# Choosing a cell size from a dispersion plot

You want to simulate spin waves driven along [100] by a source of fixed frequency, with the wavenumber right to within 10 %. Small cells are expensive: halving the edge $h$ puts eight times as many into the same volume. The plots compare the continuum dispersion with that of a finite-difference grid, for small waves in a model ferromagnet with exchange but no dipolar interaction. The field gap $b$ is already subtracted from the wave energy $\omega$, so subtract it from your source energy too.

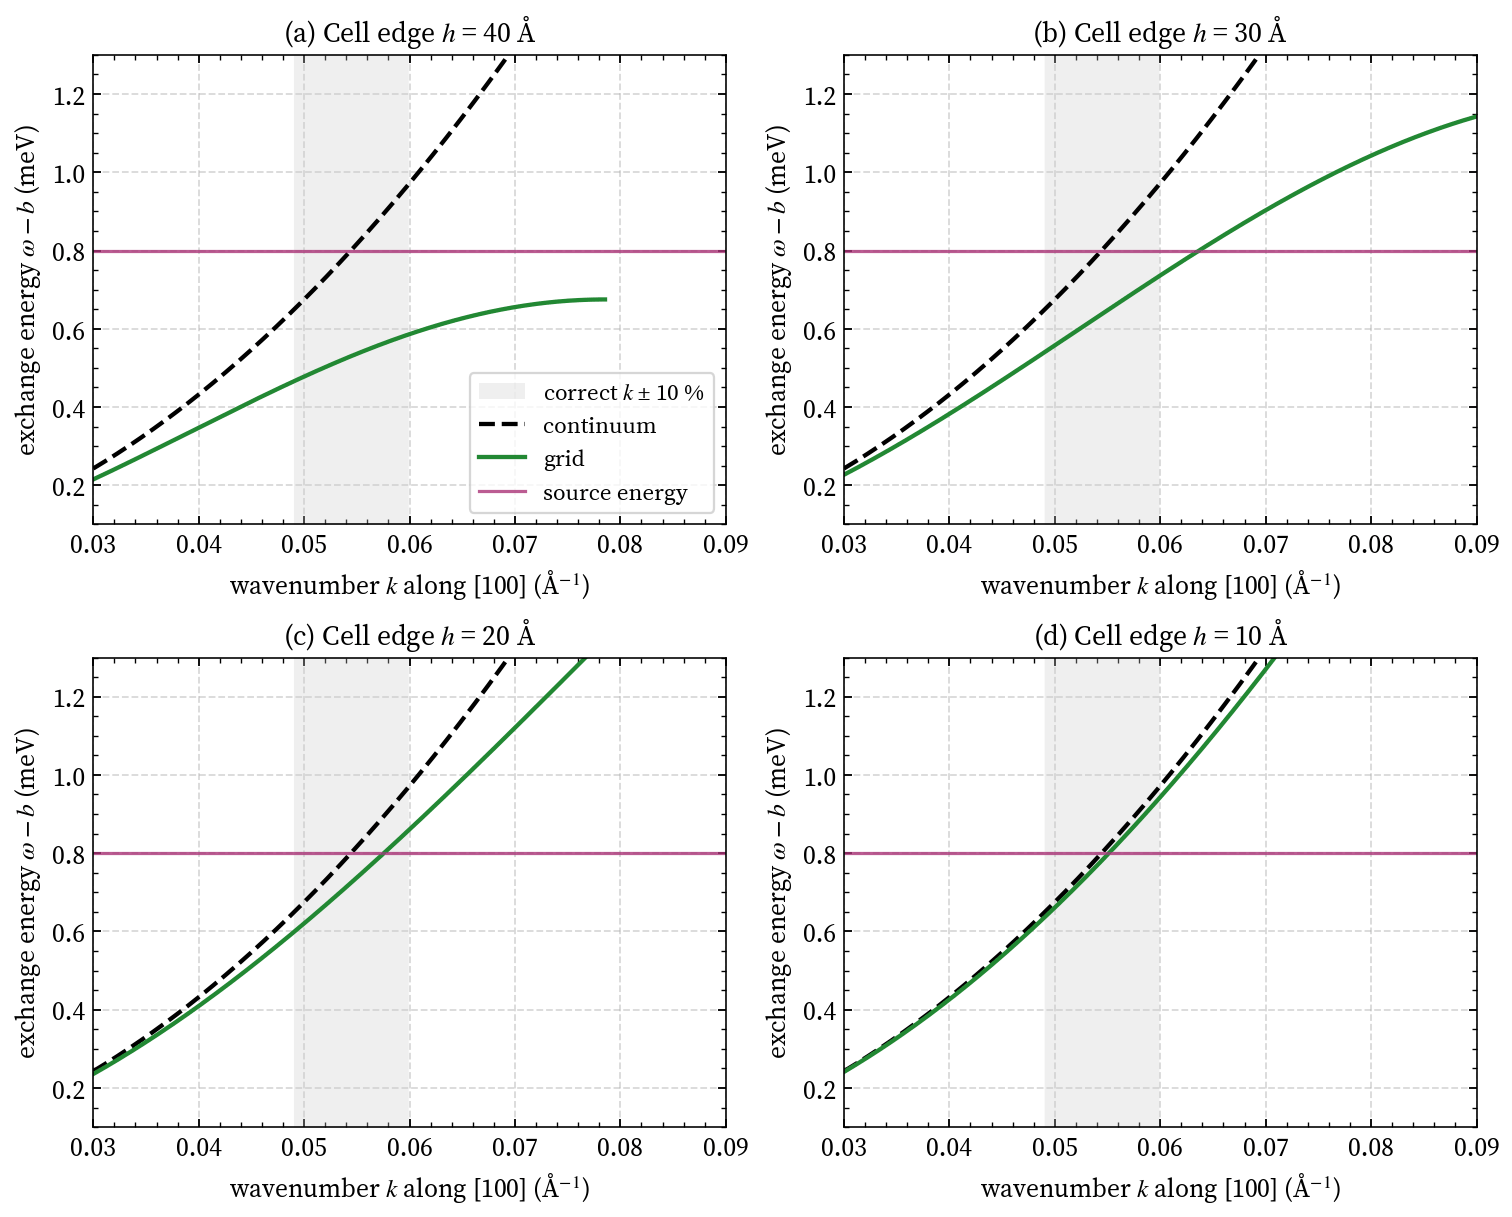

## Read along the line your source fixes

The source sets the energy, so follow the magenta line sideways. Where it meets the dashed curve is the correct wavenumber; where it meets the green curve is the one your simulation will produce. Take the largest $h$ whose green crossing still lies in the grey band.

Panel (a) has no green crossing at all. The grid's band ends below the source energy, so the wave dies out from cell to cell, although the model contains no damping. Decay near a source can therefore be a sign of cells that are too large.

## Tighten the tolerance

Suppose you now need 2 %. In panel (c) the two crossings lie about 0.003 Å⁻¹ apart, near 0.0545 Å⁻¹, an error of about 5.5 %. For small errors, the shift scales as $h^2$, so

$$h \approx 20\ \text{Å}\times\sqrt{\frac{2}{5.5}} \approx 12\ \text{Å}.$$

Panel (d), with slightly smaller cells, lets you check this: its crossings should be about four times closer together than those in (c).

If the period of a box fixes $k$ instead, read vertically and compare energies. In (c), at the correct $k$, the green curve is roughly 9 % too low, a larger error than the 5.5 % in wavenumber. Here the energy rises faster than in proportion to $k$, so a small percentage change in $k$ makes a larger one in energy. A tolerance must therefore say which quantity it limits.